# Space-charge-limited current in CdTe: scaling, limits and inversion

**Student:** A semi-insulating CdTe slab may contain any spectrum of traps. How can its current–voltage curve tell me anything before I choose one?

**Lecturer:** Start with the premises. Electrons enter steadily at $x=0$ and leave at $x=L$. The slab is planar, and diffusion is omitted. The mobility $\mu$ and permittivity $\varepsilon$ are constant. The traps are uniform in space and in local equilibrium with the free density $n$, independently of field. The Ohmic injector sets $F(0)=0$. I count $J$, $F$, $V$ and electronic charge as positive magnitudes:

$$J=q\mu nF,\qquad \varepsilon\,\frac{dF}{dx}=\rho(n).$$

Here $\rho$ is the total charge density, free and trapped, in excess of equilibrium. It vanishes at the thermal density $n_0$ and is positive above it.

**Student:** Do units alone give a scaling law?

**Lecturer:** Yes, because densities enter only as charge densities. Let $N$ be one density scale of the material. The quantities $J,V,L,\mu,\varepsilon,qN$ form two independent dimensionless groups:

$$\frac{\varepsilon J}{\mu(qN)^2L},\qquad \frac{\varepsilon V}{qNL^2}.$$

Ratios of material densities are fixed at fixed temperature, so $J/L=f(V/L^2)$. Doubling $L$ and quadrupling $V$ doubles $J$. Diffusion would add the group $kT/(qV)$.

## Inversion without a trap model

**Student:** That compares thicknesses. What does one curve give?

**Lecturer:** Put $u=F/J=1/(q\mu n)$ and integrate up to the collector value $u_L$:

$$\frac LJ=\varepsilon\int_0^{u_L}\frac{du}{\rho},\qquad \frac V{J^2}=\varepsilon\int_0^{u_L}\frac{u\,du}{\rho}.$$

The ratio of their differentials is $u_L$. With $\gamma=d\ln V/d\ln J$ at fixed $L$, this gives

$$F_L=(2-\gamma)\frac VL,\qquad n_L=\frac{JL}{q\mu V(2-\gamma)}.$$

The first integral also gives $\rho_L=\varepsilon\,du_L/d(L/J)$, hence

$$\rho_L=\frac{\varepsilon V}{L^2}\left[(2-\gamma)(1-\gamma)+\frac{d\gamma}{d\ln J}\right].$$

**Student:** Where are the gap states?

**Lecturer:** For nondegenerate electrons $dE_F=kT\,d\ln n_L$. Subtract the free part:

$$\frac{dn_t}{dE_F}=\frac{d}{dE_F}\left(\frac{\rho_L}{q}-n_L\right)=\int g(E)\left(-\frac{\partial f}{\partial E}\right)dE.$$

Here $g$ is the density of trap states and $f$ the Fermi function. As $kT\to0$, the integral tends to $g(E_F)$ where $g$ is continuous.

## From Ohm's law to trapped charge

**Student:** I want limits I can check.

**Lecturer:** Then take a model with one trap level of density $N_t$, occupied as $n_t=N_tn/(n+n_1)$. For $n,n_0\ll n_1$,

$$\rho=\frac q\theta(n-n_0),\qquad \theta=\frac{n_1}{n_1+N_t}.$$

Define $v=\varepsilon\theta V/(qn_0L^2)$, $j=\varepsilon\theta J/(q^2\mu n_0^2L)$ and $z=n_0/n_L$. The two integrals become

$$j=\frac1A,\quad v=\frac B{A^2},\quad A=-z-\ln(1-z),\quad B=A-\frac{z^2}{2}.$$

At low voltage $z\to1$. Up to terms exponentially small in $A$, $v=j-j^2/2$, so $j=v+v^2/2+\dots$. At high voltage $z\to0$, and expansion gives $j=\frac98v^2+\frac34v+\dots$.

**Student:** Why isn't the second term the full Ohmic current?

**Lecturer:** Expand to next order: $j=(2/z^2)(1-2z/3)$ and $v=(4/3z)(1-7z/12)$. Eliminating $z$ leaves $\frac34v$.

Small $V$ or $\theta$, and large $L$ or $n_0$, all lead to Ohm's law. Large $V$, and small $L$ or $n_0$, lead to the square law, while $n_L\ll n_1$ holds. Mobility multiplies $J$ and moves no crossover voltage. The asymptotes meet at $v=8/9$:

$$V_x=\frac{8qn_0L^2}{9\varepsilon\theta}.$$

**Student:** Numbers, please.

**Lecturer:** The static dielectric constant of CdTe is 10.2 (compiled value, Rakita 2019). Take $L=$ 1 mm and $T=$ 300 K. For the model I assume $\mu=$ 1000 cm²/(V s), $n_0=$ 10⁷ cm⁻³, $n_1=$ 10⁹ cm⁻³ and $N_t=$ 10¹¹ cm⁻³. Then $V_x=$ 1.59 V. The linear-trap current there is 46.1 nA/cm², which is 1.80 times either asymptote.

**Student:** Would the slope put the crossover at the same place?

**Lecturer:** No. The midpoint $\gamma=3/4$ lies at 0.826 V. If I instead fix 10 V and vary thickness, the asymptotes meet at $L=$ 2.51 mm.

## When the traps fill

**Student:** Surely the trapped charge cannot grow forever?

**Lecturer:** It saturates. For $n\gg n_1$, $\rho\to q(n+N_e)$, with

$$N_e=\frac{N_tn_1}{n_0+n_1}-n_0,\qquad V_f=\frac{qN_eL^2}{2\varepsilon}.$$

$V_f$ is the voltage of a uniform charge $qN_e$. It equals 87.8 V here. A uniform charge has $F_LL/V=2$, the value for $\gamma\to0$.

At still higher voltage, replace $n_0$ by $-N_e$ and $\theta$ by 1 in the two-term square law. The omitted part of the trapped charge, relative to $qn$, is of order $n^{-2}$, so it does not alter the first correction.

**Student:** And the first sign of filling, from below?

**Lecturer:** Let $n_0\to0$ and $N_t\gg n_1$, with $n\ll N_t$, so that $\rho=qN_tn/(n+n_1)$. With $y=n_1/n_L$,

$$\frac{\varepsilon J}{q^2\mu n_1N_tL}=\frac1{y+y^2/2},\qquad \frac{\varepsilon V}{qN_tL^2}=\frac{y^2/2+y^3/3}{(y+y^2/2)^2}.$$

Expanding at large $y$ gives the third row below. The last column is where the leading correction has magnitude one tenth.

| Regime | Leading $J$ | Correction factor | Voltage (V) |
|---|---|---|---|
| Ohmic | $qn_0\mu V/L$ | $1+v/2$ | 0.358 |
| Trapped, lower side | $9\varepsilon\theta\mu V^2/(8L^3)$ | $1+2/(3v)$ | 11.9 |
| Trapped, upper side | $9\varepsilon\theta\mu V^2/(8L^3)$ | $1+\frac98\frac{V}{V_f}$ | 7.81 |
| Traps full | $9\varepsilon\mu V^2/(8L^3)$ | $1-\frac43\frac{V_f}{V}$ | 1170 |

**Student:** $V_f/V_x$ is 55.1. Isn't that a comfortable window for the trapped square law?

**Lecturer:** Not by the one-tenth criterion: the lower-side correction needs a voltage above the upper-side limit. Both are at most one tenth somewhere only if $V_f/V_x\ge$ 84.4. For $n_0\ll n_1\ll N_t$, $V_f/V_x\to9n_1/(16n_0)$, so the criterion becomes $n_1/n_0\ge$ 150.

**Student:** So adding traps won't widen it?

**Lecturer:** Not in that limit. More traps raise $V_x$ and $V_f$ in the same proportion.

The full single-level current dips towards the trapped square law between $V_x$ and $V_f$, but turns up again before reaching it. The plot shows $J$ divided by $9\varepsilon\theta\mu V^2/(8L^3)$, for $L=$ 1 mm, $n_0=$ 10⁷ cm⁻³, $n_1=$ 10⁹ cm⁻³ and $N_t=$ 10¹¹ cm⁻³. With linear traps the ratio settles at 1, whereas filling lifts it towards $1/\theta$, the square law with full traps.

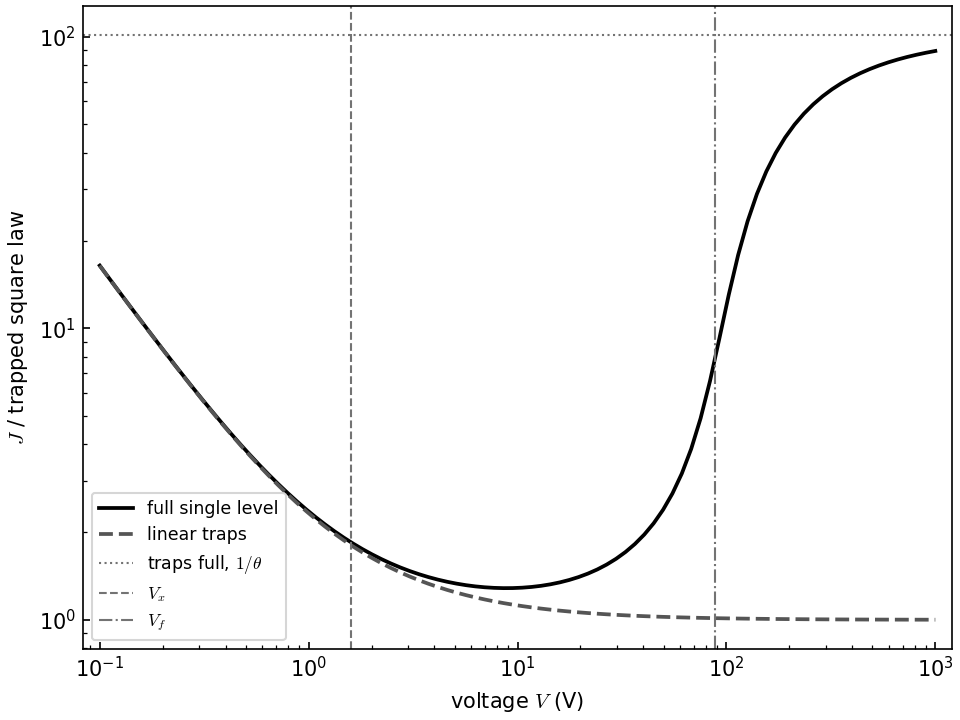

## Testing the inversion

**Student:** Then a fitted square law could mislead me. Can the inversion still recover the level?

**Lecturer:** Yes, under the stated premises. I compute five neighbouring points of the full single-level curve, spaced by 0.05 in $\ln n_L$, and then use only $J$, $V$, $L$, $\mu$, $\varepsilon$ and $T$. At the central point, 69.3 V, the differences give $\gamma=$ 0.239 and $d\gamma/d\ln J=$ −0.062. The formulas return

- $n_L=$ 1.00 × 10⁹ cm⁻³,
- $\rho_L/q=$ 5.00 × 10¹⁰ cm⁻³,
- $dn_t/dE_F=$ 9.67 × 10¹¹ eV⁻¹ cm⁻³.

**Student:** May I drop the derivative of $\gamma$?

**Lecturer:** Here that would raise $\rho_L$ by 4.8 percent. As for the gap states, the level itself gives $dn_t/dE_F=N_t/(4kT)$ at $n=n_1$, which is 9.67 × 10¹¹ eV⁻¹ cm⁻³. The inversion recovers this thermally broadened value without being told that there is a single level.